\section{A finite source on silicon}

A doped oxide of thickness $d$ lies on silicon that fills the half-space $x>0$. At $t=0$ the oxide has a uniform dopant concentration $u_0$, so that it holds $Q_0=u_0d$ atoms per area, and the silicon contains none of this dopant. Every atom that enters the silicon lowers the oxide concentration $u(t)$. The silicon profile $C(x,t)$ follows from four premises.
\begin{enumerate}
\item The diffusivity $D$ in the silicon is independent of depth, time and concentration.
\item The interface is stationary and traps nothing, all dopant stays mobile, and none leaves through the top of the oxide.
\item The oxide is well mixed: $u$ is uniform across its thickness. Section~\ref{sec:mix} derives the condition for this.
\item The interface is in equilibrium, $C(0,t)=m\,u(t)$. The constant segregation coefficient $m$ is the concentration in silicon divided by that in oxide.
\end{enumerate}
The oxide then holds $u\,d=a\,C(0,t)$ atoms per area, where
\begin{equation}
a=\frac{d}{m},\qquad C_0=mu_0,\qquad Q_0=aC_0 .
\end{equation}
The length $a$ is the thickness of silicon that would store the oxide's inventory at the interface concentration, and $C_0$ is the initial interface value. The oxide loses atoms at the rate of the flux $-D\,\partial C/\partial x$ into the silicon, so
\begin{equation}\label{eq:problem}
\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\qquad
a\frac{dC(0,t)}{dt}=D\left.\frac{\partial C}{\partial x}\right|_{x=0},
\end{equation}
with $C(x,0)=0$ for $x>0$, $C(0,0^+)=C_0$ and $C\to0$ at great depth.

\section{Dimensional analysis}

The problem is linear, so $C$ is proportional to $C_0$. The ratio $c=C/C_0$ depends on $x$, $t$, $D$ and $a$. These four quantities contain two dimensions, length and time, and therefore form two independent groups:
\begin{equation}
\eta=\frac{x}{2\sqrt{Dt}},\qquad
\epsilon=\frac{\sqrt{Dt}}{a}=\sqrt{\frac{t}{t_a}},\qquad
t_a=\frac{a^2}{D}=\frac{d^2}{m^2D}.
\end{equation}
The group $\eta$ measures depth in units of twice the diffusion length $\sqrt{Dt}$. The group $\epsilon$ compares the storage capacity of one diffusion length of silicon with that of the oxide. A short anneal, a low diffusivity, a thick oxide and a small $m$ are thus one and the same limit, $\epsilon\ll1$, and their opposites are the limit $\epsilon\gg1$. Doubling $d$ or halving $m$ delays every stage of the depletion by a factor of 4.

The numerical example is a boron-doped oxide with $d=50$~nm. Its model parameters are assumed: $m=0.3$, $u_0=2 \times 10^{19}$~cm$^{-3}$, and $D=10^{-13}$~cm$^2$/s at an assumed anneal temperature $T_0=1373$~K. All numbers below are results of this model. Its scales are $a=167$~nm, $C_0=6.00 \times 10^{18}$~cm$^{-3}$, $Q_0=1.00 \times 10^{14}$~cm$^{-2}$ and $t_a=2780$~s.

\section{The full solution and two upper bounds}

In the variables $X=x/a=2\eta\epsilon$ and $\tau=t/t_a=\epsilon^2$, Eq.~\eqref{eq:problem} becomes $c_\tau=c_{XX}$, with $c_\tau=c_X$ at $X=0$; these subscripts denote derivatives. Take the Laplace transform in $\tau$, write its variable as $p^2$, and mark transforms by a hat. The decaying solution is $\hat c=\hat c_s e^{-pX}$, where $c_s$ is the value at the silicon surface. The boundary condition reads $p^2\hat c_s-1=-p\,\hat c_s$, so
\begin{equation}\label{eq:laplace}
\hat c=\frac{e^{-pX}}{p(p+1)} .
\end{equation}
The inverse transform is $e^{X+\tau}\operatorname{erfc}\bigl(X/(2\sqrt\tau)+\sqrt\tau\bigr)$, or in physical variables
\begin{equation}\label{eq:full}
C(x,t)=C_0\exp\left(\frac{x}{a}+\frac{Dt}{a^2}\right)
\operatorname{erfc}\left(\frac{x}{2\sqrt{Dt}}+\frac{\sqrt{Dt}}{a}\right).
\end{equation}
Substitution confirms that it satisfies both parts of Eq.~\eqref{eq:problem}.

To take limits, introduce the scaled complementary error function
\begin{equation}\label{eq:w}
w(z)=e^{z^2}\operatorname{erfc}z=\frac{2}{\sqrt\pi}\int_0^\infty e^{-y^2-2zy}\,dy ,
\end{equation}
which falls monotonically from $w(0)=1$ to zero and obeys $w'=2zw-2/\sqrt\pi$. Since $x/a+Dt/a^2=(\eta+\epsilon)^2-\eta^2$, the profile is
\begin{equation}\label{eq:int}
c=e^{-\eta^2}w(\eta+\epsilon)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-(\eta+y)^2}\,e^{-2\epsilon y}\,dy .
\end{equation}
The surface concentration $C_s$ follows at $\eta=0$. The dose $Q$ in the silicon is the initial inventory minus the amount $aC_s$ still in the oxide:
\begin{equation}\label{eq:dose}
C_s=C_0\,w(\epsilon),\qquad Q=Q_0\,[1-w(\epsilon)] .
\end{equation}

Both factors in the integrand of Eq.~\eqref{eq:int} decrease with $y$. Replacing either by its value at $y=0$ therefore gives an upper bound:
\begin{equation}\label{eq:bounds}
C<C_E=C_0\operatorname{erfc}\eta,\qquad
C<C_G=\frac{C_0\,e^{-\eta^2}}{\sqrt\pi\,\epsilon}=\frac{Q_0}{\sqrt{\pi Dt}}\,e^{-x^2/4Dt}.
\end{equation}
Here $C_E$ is the predeposition profile of a source fixed at $C_0$, and $C_G$ is the drive-in Gaussian of a dose $Q_0$ placed at the surface at $t=0$. Each overestimates the concentration at every depth and every $t>0$, so the smaller of the two is the closer one.

\section{Small $\epsilon$: the nearly fixed source}

For $\epsilon\ll1$, expand $e^{-2\epsilon y}=1-2\epsilon y+\dots$ in Eq.~\eqref{eq:int} and integrate term by term:
\begin{equation}\label{eq:early}
c=\operatorname{erfc}\eta-2\epsilon\operatorname{ierfc}\eta+O(\epsilon^2),\qquad
\operatorname{ierfc}\eta=\frac{e^{-\eta^2}}{\sqrt\pi}-\eta\operatorname{erfc}\eta .
\end{equation}
The leading term is the fixed-source profile. At the surface, one further order gives $w(\epsilon)=1-2\epsilon/\sqrt\pi+\epsilon^2+O(\epsilon^3)$, and Eq.~\eqref{eq:dose} yields
\begin{equation}\label{eq:earlydose}
Q=Q_E\left[1-\frac{\sqrt\pi}{2}\,\epsilon+O(\epsilon^2)\right],\qquad
Q_E=2C_0\sqrt{\frac{Dt}{\pi}} .
\end{equation}
The first-order drop of the surface value, $2\epsilon/\sqrt\pi$, equals $Q_E/Q_0$, the fraction of the inventory that a fixed source would have delivered. Both corrections grow as $\sqrt t$, so halving them takes an anneal four times shorter.

The surface also sets the worst relative error of the erfc profile. By Eq.~\eqref{eq:int}, $C/C_E=w(\eta+\epsilon)/w(\eta)$. Differentiating Eq.~\eqref{eq:w} twice shows that $(\ln w)''$ is four times the variance of $y$ under the weight $e^{-y^2-2zy}$, which is positive. The ratio $C/C_E$ therefore increases with depth, and
\begin{equation}\label{eq:uniform}
w(\epsilon)\le \frac{C}{C_E}<1 .
\end{equation}
At every depth, the fractional shortfall from the erfc profile is at most the fraction $Q/Q_0$ of the source that has been spent.

\section{Large $\epsilon$: the nearly empty source}

For large $z$, the factor $e^{-2zy}$ confines the integral in Eq.~\eqref{eq:w} to small $y$. Expanding $e^{-y^2}=1-y^2+\dots$ gives
\begin{equation}\label{eq:wlarge}
w(z)=\frac{1}{\sqrt\pi\,z}\left[1-\frac{1}{2z^2}+O(z^{-4})\right].
\end{equation}
Put $z=\eta+\epsilon$ and expand in $1/\epsilon$ at fixed $\eta$:
\begin{equation}\label{eq:late}
\frac{C}{C_G}=\sqrt\pi\,\epsilon\,w(\eta+\epsilon)
=1-\frac{\eta}{\epsilon}+\frac{\eta^2-\tfrac12}{\epsilon^2}+O(\epsilon^{-3}).
\end{equation}
The profile tends to the Gaussian of dose $Q_0=aC_0$. Displacing that Gaussian by $a$ multiplies it by $\exp[-\eta/\epsilon-1/(4\epsilon^2)]$, which has the same first-order term as Eq.~\eqref{eq:late}. Hence
\begin{equation}\label{eq:shift}
C=\frac{Q_0}{\sqrt{\pi Dt}}\exp\left[-\frac{(x+a)^2}{4Dt}\right]\left[1+O(\epsilon^{-2})\right].
\end{equation}
To first order the oxide acts as an extra layer of silicon of thickness $a$, with the reflecting surface moved to $x=-a$.

The surface value and the dose approach their limits at different rates:
\begin{equation}\label{eq:latedose}
C_s=\frac{Q_0}{\sqrt{\pi Dt}}\left[1-\frac{1}{2\epsilon^2}+\dots\right],\qquad
Q=Q_0\left[1-\frac{1}{\sqrt\pi\,\epsilon}+\dots\right].
\end{equation}
The surface correction decays as $1/t$, because the first-order term of Eq.~\eqref{eq:late} vanishes at $\eta=0$. The dose correction decays as $1/\sqrt t$, because the oxide retains $aC_s$ atoms per area.

\section{Where the crossovers lie}

\subsection{In time}

The two limiting surface values, $C_0$ and $C_0/(\sqrt\pi\,\epsilon)$, are equal at $\epsilon=1/\sqrt\pi$. The two limiting doses, $Q_E$ and $Q_0$, are equal at $\epsilon=\sqrt\pi/2$. Half of the inventory has been transferred when $w(\epsilon)=1/2$.

To bound the regimes, choose a tolerance $\delta$ for the fractional shortfall of the full solution from a limiting form. By Eq.~\eqref{eq:uniform}, the erfc profile meets it at all depths until $w=1-\delta$. The Gaussian surface value meets it once $\sqrt\pi\,\epsilon w$ has risen to $1-\delta$, and the dose $Q_0$ meets it once $w$ has fallen to $\delta$. For $\delta=0.1$ these conditions give the following sequence, with $t=\epsilon^2t_a$ for the example.

\begin{center}
\begin{tabular}{llcc}
\hline
Event & Condition & $\epsilon$ & $t$ (s)\\
\hline
erfc regime ends & $w=1-\delta$ & $0.0963$ & $25.7$\\
Surface limits cross & $\epsilon=1/\sqrt\pi$ & $0.564$ & $884$\\
Half the dose is in & $w=1/2$ & $0.769$ & $1640$\\
Dose limits cross & $\epsilon=\sqrt\pi/2$ & $0.886$ & $2180$\\
Gaussian surface value holds & $\sqrt\pi\,\epsilon w=1-\delta$ & $1.93$ & $1.04 \times 10^{4}$\\
Dose $Q_0$ holds & $w=\delta$ & $5.55$ & $8.57 \times 10^{4}$\\
\hline
\end{tabular}
\end{center}

Between the first and fifth rows neither limit gives the surface concentration to this tolerance. That interval spans a factor of $402$ in time, whatever the values of $a$ and $D$. For $\delta\to0$, the leading corrections place its ends at $\epsilon\simeq\sqrt\pi\,\delta/2$ and $\epsilon\simeq1/\sqrt{2\delta}$. The ratio of the two times then grows as $2/(\pi\delta^3)$, so halving a small tolerance widens the interval eightfold.

The surface concentration $C_s/C_0=w(\epsilon)$ is plotted against $\epsilon$ with its fixed-source and Gaussian limits, and it lies below both. The vertical lines at $\epsilon=0.0963$ and $\epsilon=1.93$ enclose the interval in which neither limit meets the tolerance $\delta=0.1$. The shortfall from the closer limit is largest where the two cross, at $\epsilon=1/\sqrt\pi$: both predict $C_0$ there, while the full solution has already fallen to $0.584\,C_0$.

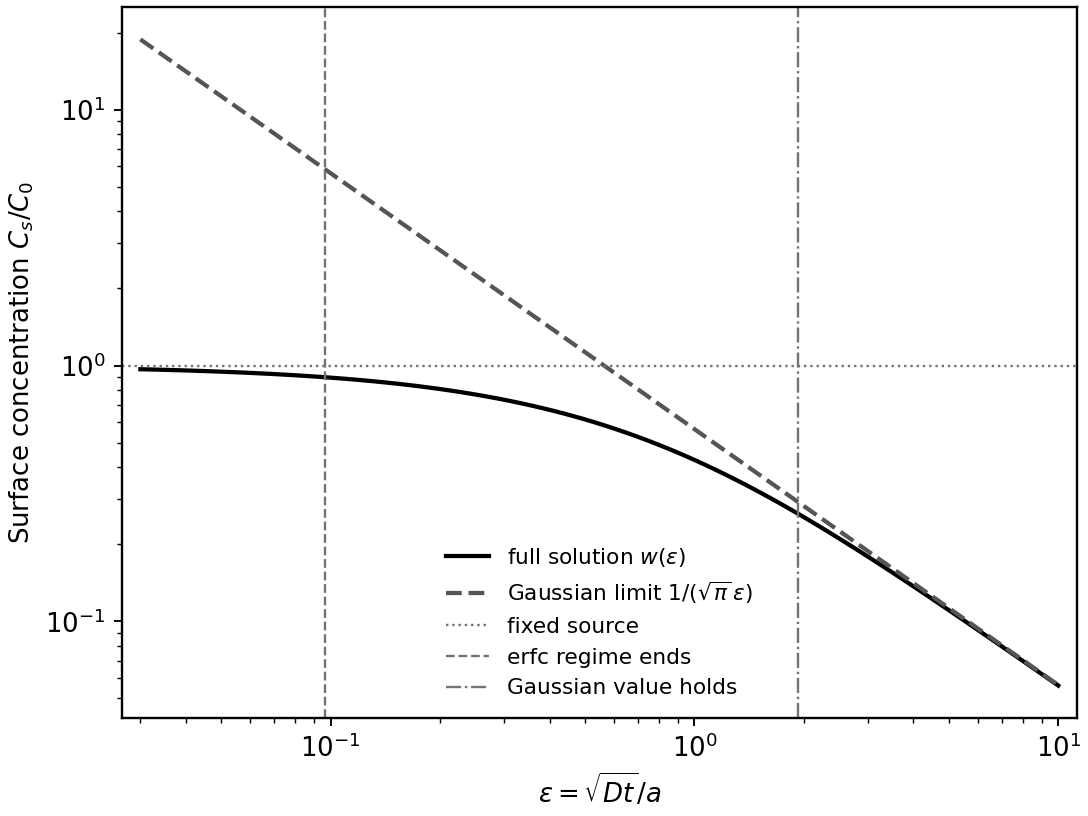

\subsection{In depth}

Setting $C_E=C_G$ in Eq.~\eqref{eq:bounds} gives the crossover at any depth:
\begin{equation}\label{eq:cross}
\epsilon=\frac{1}{\sqrt\pi\,w(\eta)} .
\end{equation}
This curve starts at $1/\sqrt\pi$ on the surface and rises with $\eta$. For $\eta\gg1$, Eq.~\eqref{eq:wlarge} reduces it to $\epsilon\simeq\eta$, that is, $x\simeq2Dt/a$. In the same range of $\eta$,
\begin{equation}
\frac{C}{C_E}\simeq\frac{\eta}{\eta+\epsilon},\qquad
\frac{C}{C_G}\simeq\frac{\epsilon}{\eta+\epsilon}.
\end{equation}
Deep on the crossover curve, each limit is thus too high by a factor of 2. The Gaussian requires both $t\gg t_a$ and $x\ll2Dt/a$. At any fixed time the far tail approaches the fixed-source erfc profile, even when the oxide is nearly empty.

\section{Junction depth}

Let the wafer have a uniform background $N_B$ of opposite type, and put $b=N_B/C_0$. The junction lies at the depth $x_j$ where $c=b$. Equation~\eqref{eq:int} decreases with $\eta$, so there is one junction as long as $w(\epsilon)>b$. For small $b$ it disappears at $\epsilon\simeq1/(\sqrt\pi\,b)$. The two limiting profiles give
\begin{equation}
\begin{aligned}
x_E&=2\eta_0\sqrt{Dt}, & \operatorname{erfc}\eta_0&=b,\\
x_G&=2\eta_G\sqrt{Dt}, & \eta_G^2&=-\ln(\sqrt\pi\,\epsilon b),
\end{aligned}
\end{equation}
and by Eq.~\eqref{eq:bounds} both exceed $x_j$.

For small $\epsilon$, insert $\eta=\eta_0+\Delta$ into Eq.~\eqref{eq:early}. The first-order terms must cancel, so $(2/\sqrt\pi)e^{-\eta_0^2}\Delta=-2\epsilon\operatorname{ierfc}\eta_0$. This gives $\Delta=-g\epsilon$ and
\begin{equation}\label{eq:xearly}
x_j\simeq x_E-2g\,\frac{Dt}{a},\qquad g=1-\sqrt\pi\,\eta_0\,w(\eta_0).
\end{equation}
For a lightly doped wafer $\eta_0$ is large, and Eq.~\eqref{eq:wlarge} gives $g\simeq1/(2\eta_0^2)$. The relative correction to the junction depth is then about $\epsilon/(2\eta_0^3)$, against $\sqrt\pi\,\epsilon/2$ for the dose. For large $\epsilon$ at fixed $\eta_G>0$, the displaced Gaussian of Eq.~\eqref{eq:shift} gives
\begin{equation}\label{eq:xlate}
x_j=x_G-a+O(a/\epsilon).
\end{equation}

With an assumed $N_B=10^{15}$~cm$^{-3}$, the example has $\eta_0=2.66$ and $g=0.0592$. The table lists $x_j$ from Eq.~\eqref{eq:full} beside the two uncorrected limits.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$t$ (s) & $\epsilon$ & $C_s/C_0$ & $Q$ (cm$^{-2}$) & $x_j$ (nm) & $x_E$ (nm) & $x_G$ (nm)\\
\hline
$10$ & $0.0600$ & $0.936$ & $6.43 \times 10^{12}$ & $53.2$ & $53.2$ & $66.2$\\
$100$ & $0.190$ & $0.817$ & $1.83 \times 10^{13}$ & $167.7$ & $168.4$ & $197.9$\\
$1000$ & $0.600$ & $0.568$ & $4.32 \times 10^{13}$ & $525.8$ & $532.4$ & $587.8$\\
$10000$ & $1.90$ & $0.267$ & $7.33 \times 10^{13}$ & $1626$ & $1684$ & $1731$\\
$100000$ & $6$ & $0.0928$ & $9.07 \times 10^{13}$ & $4893$ & $5324$ & $5034$\\
\hline
\end{tabular}
\end{center}

In the third row, Eq.~\eqref{eq:xearly} improves the erfc estimate to $525.3$~nm. In the last row, Eq.~\eqref{eq:xlate} improves the Gaussian estimate to $4867$~nm.

The depths $x_E$ and $x_G$ cross where Eq.~\eqref{eq:cross} holds with $\eta=\eta_0$. In the example this is at $\epsilon=2.83$, or $t=2.22 \times 10^{4}$~s, a time $25.2$ times that of the surface crossover. For an anneal of $3600$~s, with $\epsilon=1.14$, the fixed-source formulas overestimate the junction depth by $2.3$\% but the dose by a factor of $2.11$. A junction depth close to $x_E$ therefore does not establish that the source has stayed full.

\section{Scaling with thickness, segregation and temperature}

At fixed initial oxide concentration, the dose is $Q=u_0d\,[1-w(\epsilon)]$ with $\epsilon=m\sqrt{Dt}/d$. Its response to each parameter is set by one logarithmic slope,
\begin{equation}
S=\frac{d\ln(1-w)}{d\ln\epsilon}
=\frac{2\epsilon\,\bigl[1/\sqrt\pi-\epsilon\,w(\epsilon)\bigr]}{1-w(\epsilon)} .
\end{equation}
Equations~\eqref{eq:earlydose} and \eqref{eq:latedose} give $S\simeq1-\sqrt\pi\,\epsilon/2$ for small $\epsilon$ and $S\simeq1/(\sqrt\pi\,\epsilon)$ for large $\epsilon$. For isothermal anneals, take $D\propto\exp(-E_a/k_BT)$, with activation energy $E_a$ and Boltzmann constant $k_B$, and take $m$ independent of temperature. The chain rule then gives
\begin{equation}
\frac{\partial\ln Q}{\partial\ln d}=1-S,\quad
\frac{\partial\ln Q}{\partial\ln m}=S,\quad
\frac{\partial\ln Q}{\partial\ln t}=\frac S2,\quad
\frac{\partial\ln Q}{\partial T}=\frac{S\,E_a}{2k_BT^2}.
\end{equation}
A thick source delivers $2mu_0\sqrt{Dt/\pi}$, which depends on segregation and thermal budget and is independent of thickness. A thin source delivers $u_0d$, which is proportional to thickness and independent of segregation and thermal budget. The slopes for $d$ and $m$ add to one, so reducing either sensitivity raises the other.

For the $3600$~s anneal at $T_0$, $S=0.440$. A thickness error of 1\% changes the dose by $0.56$\%. With an assumed $E_a=3.5$~eV, the dose changes by $0.47$\% per kelvin, compared with $1.1$\% per kelvin for a fixed source.

A crossover value $\epsilon_*$, reached at time $t_*$ in the example, can also be reached in a prescribed time $t$ by changing either the thickness or the temperature:
\begin{equation}
d_*=\frac{m\sqrt{Dt}}{\epsilon_*},\qquad
\frac{1}{T_*}=\frac{1}{T_0}+\frac{k_B}{E_a}\ln\frac{t}{t_*}.
\end{equation}
For $t=3600$~s at $T_0$ and $\delta=0.1$, the erfc regime requires $d>591$~nm. Half the dose is transferred at $d=74.0$~nm, and the Gaussian surface value requires $d<29.5$~nm. With the thickness held at $50$~nm, the same three conditions are $T<1177$~K, $T=1338$~K and $T>1424$~K.

\section{When the oxide is well mixed}\label{sec:mix}

Replace the third premise by diffusion in the oxide with a constant diffusivity $D_{\rm ox}$, and keep the other three. This adds a mixing time and one more dimensionless group:
\begin{equation}
t_{\rm ox}=\frac{d^2}{D_{\rm ox}},\qquad
\kappa=\sqrt{\frac{t_{\rm ox}}{t_a}}=m\sqrt{\frac{D}{D_{\rm ox}}}.
\end{equation}
Both times scale as $d^2$, so thinning the oxide leaves $\kappa$ unchanged.

With $v=u/u_0$ and $Y=x/d$, the oxide occupies $-1<Y<0$ and obeys $\kappa^2v_\tau=v_{YY}$. The transform with initial value 1 and no flux at $Y=-1$ is $\hat v=1/p^2+A\cosh[\kappa p(Y+1)]$. At the interface, equilibrium requires $v=c$, and continuity of flux requires $v_Y=\kappa^2c_X$. The flux condition gives $A=-\kappa\hat c_s/\sinh\kappa p$, and the equilibrium condition then gives
\begin{equation}\label{eq:mix}
\hat c_s=\frac{1}{p^2\,(1+\kappa\coth\kappa p)} .
\end{equation}
Expand this in powers of $e^{-2\kappa p}$ and use the fact that $e^{-2n\kappa p}/p^2$ inverts to $\operatorname{erfc}(n\kappa/\epsilon)$:
\begin{equation}\label{eq:series}
c_s=\frac{1}{1+\kappa}\left[1-(1-r)\sum_{n=1}^\infty r^{\,n-1}\operatorname{erfc}\frac{n\kappa}{\epsilon}\right],\qquad
r=\frac{1-\kappa}{1+\kappa}.
\end{equation}

\paragraph{Before mixing.} For $t\ll t_{\rm ox}$, the argument $\kappa/\epsilon=\sqrt{t_{\rm ox}/t}$ is large and the sum is exponentially small. The surface stays on a plateau $C_0/(1+\kappa)$. For $\kappa\gg1$ the plateau tends to $u_0\sqrt{D_{\rm ox}/D}$, independent of $m$, and it outlasts $t_a$.

\paragraph{Small $\kappa$.} Inserting $\kappa\coth\kappa p=1/p+\kappa^2p/3+\dots$ into Eq.~\eqref{eq:mix} gives
\begin{equation}
\hat c_s=\frac{1}{p(p+1)}-\frac{\kappa^2}{3}\,\frac{p}{(p+1)^2}+O(\kappa^4),
\end{equation}
whose first term is the surface value of Eq.~\eqref{eq:laplace}. For the second term, write $p/(p+1)^2=1/(p+1)-1/(p+1)^2$. The transform $1/(p+h)$ inverts to $1/(\sqrt\pi\,\epsilon)-h\,w(h\epsilon)$, and this pair and its derivative with respect to $h$, taken at $h=1$, yield
\begin{equation}
c_s\simeq w(\epsilon)-\frac{\kappa^2}{3}\left[\frac{1+2\epsilon^2}{\sqrt\pi\,\epsilon}-2(1+\epsilon^2)\,w(\epsilon)\right].
\end{equation}
For $\kappa\ll\epsilon\ll1$, incomplete mixing lowers $c_s$ by a further $\kappa^2/(3\sqrt\pi\,\epsilon)$. This is a fraction $t_{\rm ox}/(6t)$ of the drop $2\epsilon/\sqrt\pi$ caused by depletion.

\paragraph{Late times.} For any $\kappa$, the expansion of Eq.~\eqref{eq:mix} at small $p$ is $1/p-1+(1-\kappa^2/3)p+\dots$. The constant contributes nothing at $\tau>0$, while $1/p$ and $p$ contribute $1/(\sqrt\pi\,\epsilon)$ and $-1/(2\sqrt\pi\,\epsilon^3)$. Thus
\begin{equation}
C_s=\frac{Q_0}{\sqrt{\pi Dt}}\left[1-\frac{t_a}{2t}+\frac{t_{\rm ox}}{6t}+\dots\right].
\end{equation}
The Gaussian surface value is recovered for any $D_{\rm ox}>0$ once $t$ is long compared with both $t_a$ and $t_{\rm ox}$.

The table evaluates Eq.~\eqref{eq:series} for the example with three assumed oxide diffusivities.

\begin{center}
\begin{tabular}{ccccc}
\hline
$D_{\rm ox}$ (cm$^2$/s) & $\kappa$ & $t_{\rm ox}$ (s) & $c_s$ at $100$ s & $c_s$ at $10000$ s\\
\hline
well mixed & 0 & 0 & $0.817$ & $0.267$\\
$1.0 \times 10^{-12}$ & $0.0949$ & $25$ & $0.813$ & $0.267$\\
$1.0 \times 10^{-14}$ & $0.949$ & $2500$ & $0.513$ & $0.272$\\
$1.0 \times 10^{-16}$ & $9.49$ & $2.50 \times 10^{5}$ & $0.0954$ & $0.0954$\\
\hline
\end{tabular}
\end{center}

The fastest of the three oxides matches the well-mixed value within $\delta$ at both times. The middle one misses it at the earlier time and matches it at the later time, which exceeds its $t_{\rm ox}$. The slowest is still on its plateau at both times.

The well-mixed surface value thus applies for $t\gg t_{\rm ox}$, and this range overlaps the erfc stage in the window $t_{\rm ox}\ll t\ll t_a$ if $\kappa^2=t_{\rm ox}/t_a$ is small enough. Keeping the initial plateau within $\delta$ of $C_0$ requires $\kappa\le\delta/(1-\delta)$, or
\begin{equation}
D_{\rm ox}\ge m^2D\left(\frac{1-\delta}{\delta}\right)^2 .
\end{equation}
For the model oxide and $\delta=0.1$, this is $D_{\rm ox}\ge7.29 \times 10^{-13}$~cm$^2$/s, independent of its thickness.